\section*{Pull-off stress of a template from a thin cured resist}

\subsection*{Conventions and the central result}

I consider a disc-shaped field of radius $a$ and area $A=\pi a^2$. The cured resist has thickness $t$, Young's modulus $E$ and Poisson ratio $\nu$. It is isotropic, linearly elastic, free of residual stress and bonded to a rigid wafer. The template is rigid until I state otherwise, and it is lifted without tilt. Tension is positive, $\sigma=F/A$ is the mean stress, and $\Gamma$ is the energy needed to separate unit area of the template--resist interface. A debond already exists along the edge, so the Griffith energy balance sets the onset.

For $a/t\to\infty$ the layer cannot contract sideways. Hooke's law with zero lateral strain gives $\sigma=M\delta/t$ for a lift $\delta$, where
\begin{equation}
M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .
\end{equation}
The compliance is $C=\delta/F=t/(MA)$, and the energy release rate follows from it:
\begin{equation}
G=-\frac{F^2}{2}\frac{dC}{dA}=\frac{\sigma^2t}{2M}.
\end{equation}
Setting $G=\Gamma$ gives
\begin{equation}
\sigma_0=\sqrt{\frac{2M\Gamma}{t}} .
\end{equation}
The stress is independent of $A$, so the force grows in proportion to $A$. At held force, $G=F^2t/(2MA^2)$ rises as the contact shrinks, and separation runs on once it has started. At held lift, $G=M\delta^2/(2t)$ does not change with $A$.

\subsection*{What dimensions fix}

Linearity makes $G$ proportional to $\sigma^2/E$, and the missing factor is a length. Hence
\begin{equation}
\sigma=\sqrt{\frac{E\Gamma}{t}}\;f\!\left(\nu,\frac at\right),
\qquad f(\nu,\infty)=\sqrt{\frac{2M}{E}} .
\end{equation}
At fixed $\nu$ and $a/t$, the stress scales as $E^{1/2}$, $\Gamma^{1/2}$ and $t^{-1/2}$. A finite template modulus or a finite interface strength adds a further dimensionless group, and each group brings its own crossover.

\subsection*{Poisson ratio}

I expand $M$ at both ends of $0\le\nu<1/2$:
\begin{align}
\sigma_0&=\sqrt{\frac{2E\Gamma}{t}}\,\bigl(1+\nu^2+\dots\bigr), & \nu&\to0,\\
\sigma_0&=\sqrt{\frac{2E\Gamma}{3(1-2\nu)t}}\,\Bigl(1+\tfrac23(1-2\nu)+\dots\Bigr), & \nu&\to\tfrac12 .
\end{align}
The two leading terms are equal at $\nu=1/3$, where $M=3E/2$. The divergence at $\nu\to1/2$ belongs to the limit $a/t\to\infty$ taken first. At finite $a$ the resist can be drawn inward from the edge, and that removes it.

\subsection*{Small field: a nearly incompressible layer}

Let the bulk modulus $K$ be much larger than the shear modulus $\mu$, with $t\ll a$ and no slip on either face. Then $M\to K$. For a mean tensile stress $s(r)$, the in-plane balance $\mu\,\partial_z^2u_r+s'=0$ gives $u_r=s'z(t-z)/(2\mu)$, whose thickness average is $s't^2/(12\mu)$. Equating the volume strain to $s/K$ yields
\begin{equation}
s-\lambda^2\nabla^2s=\frac{K\delta}{t},\qquad
\lambda=t\sqrt{\frac{K}{12\mu}},\qquad s(a)=0 .
\end{equation}
With $\beta=a/\lambda$ and modified Bessel functions $I_n$, the solution is
\begin{equation}
s=\frac{K\delta}{t}\left[1-\frac{I_0(r/\lambda)}{I_0(\beta)}\right],\qquad
\sigma=\frac{K\delta}{t}\frac{I_2(\beta)}{I_0(\beta)} .
\end{equation}
The stored energy is $U=\sigma A\delta/2$. Its derivative with respect to $A$ at fixed $\delta$ is
\begin{equation}
G=\frac{K\delta^2}{2t}\left[\frac{I_1(\beta)}{I_0(\beta)}\right]^2 .
\end{equation}
I set $G=\Gamma$ and eliminate $\delta$:
\begin{equation}
\sigma=\sqrt{\frac{2K\Gamma}{t}}\;\frac{I_2(\beta)}{I_1(\beta)} .
\end{equation}
The Bessel ratio has the limits
\begin{equation}
\frac{I_2}{I_1}=\frac{\beta}{4}\left(1-\frac{\beta^2}{24}+\dots\right)\ (\beta\ll1),
\qquad
\frac{I_2}{I_1}=1-\frac{3}{2\beta}+\dots\ (\beta\gg1).
\end{equation}
For $\beta\ll1$ the leading stress is $a\sqrt{3\mu\Gamma/(2t^3)}$. The bulk modulus has dropped out, and the stress now depends on field size. The leading terms cross at $\beta=4$, that is at $a=4\lambda$. Since $K/\mu\to1/(1-2\nu)$ here, the same crossover reads
\begin{equation}
1-2\nu_\times=\frac{4t^2}{3a^2}.
\end{equation}

The scaled pull-off stress $\sigma/\sqrt{2K\Gamma/t}$ is plotted against $\beta=a/\lambda$ for the nearly incompressible layer under a rigid template, together with its two leading terms. The full result stays below both and passes smoothly from one to the other. At $\beta=4$, where they cross, it reaches 0.66 of their common value.

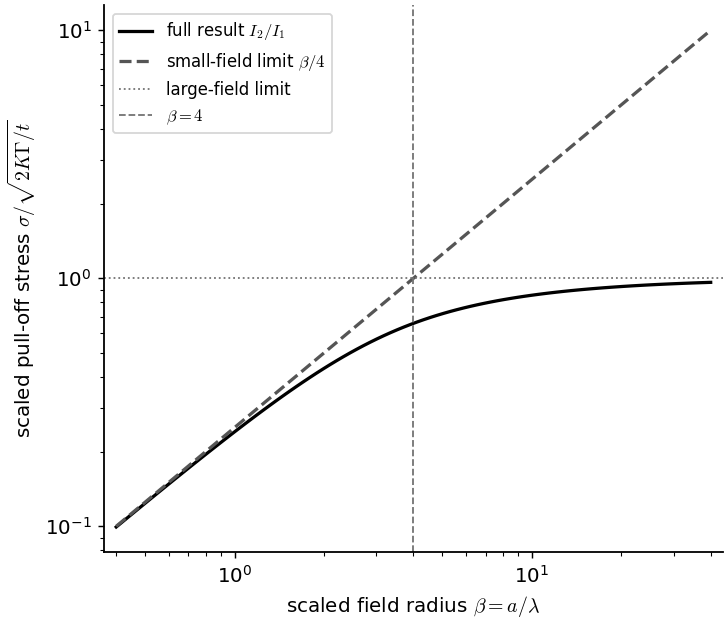

\subsection*{Large field: the template yields}

Now I let the template be an elastic half-space with reduced modulus $E_s$ (Young's modulus divided by one minus the squared Poisson ratio), lifted from far away. I take its contact free of shear, $E_s\gg M$ and $a\gg t$, with $\nu$ away from $1/2$ so that the layer responds locally with modulus $M$. The new length is
\begin{equation}
\ell=\frac{E_st}{M}.
\end{equation}

For $a\ll\ell$ the traction is uniform to lowest order. Complementary energy is stationary, so this traction suffices for the first correction. A uniform load $\sigma$ on a disc displaces the half-space surface by $16\sigma a/(3\pi E_s)$ on average. This adds $16/(3\pi^2E_sa)$ to $C$ and $4\sigma^2a/(3\pi E_s)$ to $G$, so
\begin{equation}
\sigma=\sigma_0\left(1-\frac{4a}{3\pi\ell}+\dots\right).
\end{equation}

For $a\gg\ell$ the template dominates. The compliance of a flat circular contact on a half-space, $C=1/(2aE_s)$, gives $G=\pi a\sigma^2/(8E_s)$. The layer corrects this through the traction $F/(2\pi a\sqrt{a^2-r^2})$. The integral of its square diverges logarithmically at the edge, and the layer's own extension cuts it off at a distance of order $\ell$. To leading logarithm the added compliance is $t\ln(a/\ell)/(4\pi Ma^2)$, and
\begin{equation}
\sigma=\sqrt{\frac{8E_s\Gamma}{\pi a}}\left[1-\frac{\ell}{2\pi a}\ln\frac a\ell+\dots\right].
\end{equation}
The leading terms cross at
\begin{equation}
a_\times=\frac{4\ell}{\pi}=\frac{4E_st}{\pi M}.
\end{equation}
Independence of field area therefore requires $a\ll a_\times$ as well as $a\gg t$.

\subsection*{Thick and very thin layers}

I return to a rigid template, again with a shear-free contact. For $t\gg a$ the resist itself is the half-space, with $E_r=E/(1-\nu^2)$:
\begin{equation}
\sigma=\sqrt{\frac{8E_r\Gamma}{\pi a}}\left[1+O\!\left(\frac{a^3}{t^3}\right)\right].
\end{equation}
The wafer at depth $t$ first changes $C$ by a term of order $1/(E_rt)$. That term does not contain $a$ and drops out of $dC/dA$. The next term, of order $a^2/(E_rt^3)$, sets the correction. The crossover with $\sigma_0$ lies at $t=\pi aM/(4E_r)$.

At the other end, let the interface carry no local traction above a strength $\sigma_s$. The mean stress then cannot exceed $\sigma_s$ either, and $\sigma_0$ breaks this bound for
\begin{equation}
t<t_s=\frac{2M\Gamma}{\sigma_s^2}.
\end{equation}

\subsection*{Numbers for the acrylate layer}

I model a 20 nm acrylate residual layer under a silica template, with a field radius of 10 mm. The assumed parameters are $E=$ 1 GPa, $\nu=$ 0.35, $\Gamma=$ 0.05 J/m$^2$, $E_s=$ 70 GPa and $\sigma_s=$ 200 MPa. All results below belong to this model.

\begin{itemize}
\item The confined modulus is $M=$ 1.60 GPa.
\item A rigid template gives $\sigma_0=$ 89.6 MPa at a layer strain of 5.58 percent. The force on the field is 28.1 kN.
\item The strength bound takes over below $t_s=$ 4.01 nm, which is thinner than the layer.
\item With a rigid template, lateral relaxation would matter once $1-2\nu$ fell to about 5.33 × 10⁻¹². The model has $1-2\nu=$ 0.300.
\item The elastic template has $\ell=$ 0.872 $\mu$m and $a_\times=$ 1.11 $\mu$m. The chosen field is far beyond this crossover.
\item For that field the elastic half-space gives 0.944 MPa, including the logarithmic correction, and a force of 297 N.
\end{itemize}

The rigid result thus overstates the elastic-template stress by a factor of 94.9 at this radius. At the same radius, the leading rigid-template and elastic-template stresses would be equal at a layer thickness of 180 $\mu$m. For the 20 nm layer, the template's stiffness and the field radius set the pull-off stress, and the layer enters through the small logarithmic term.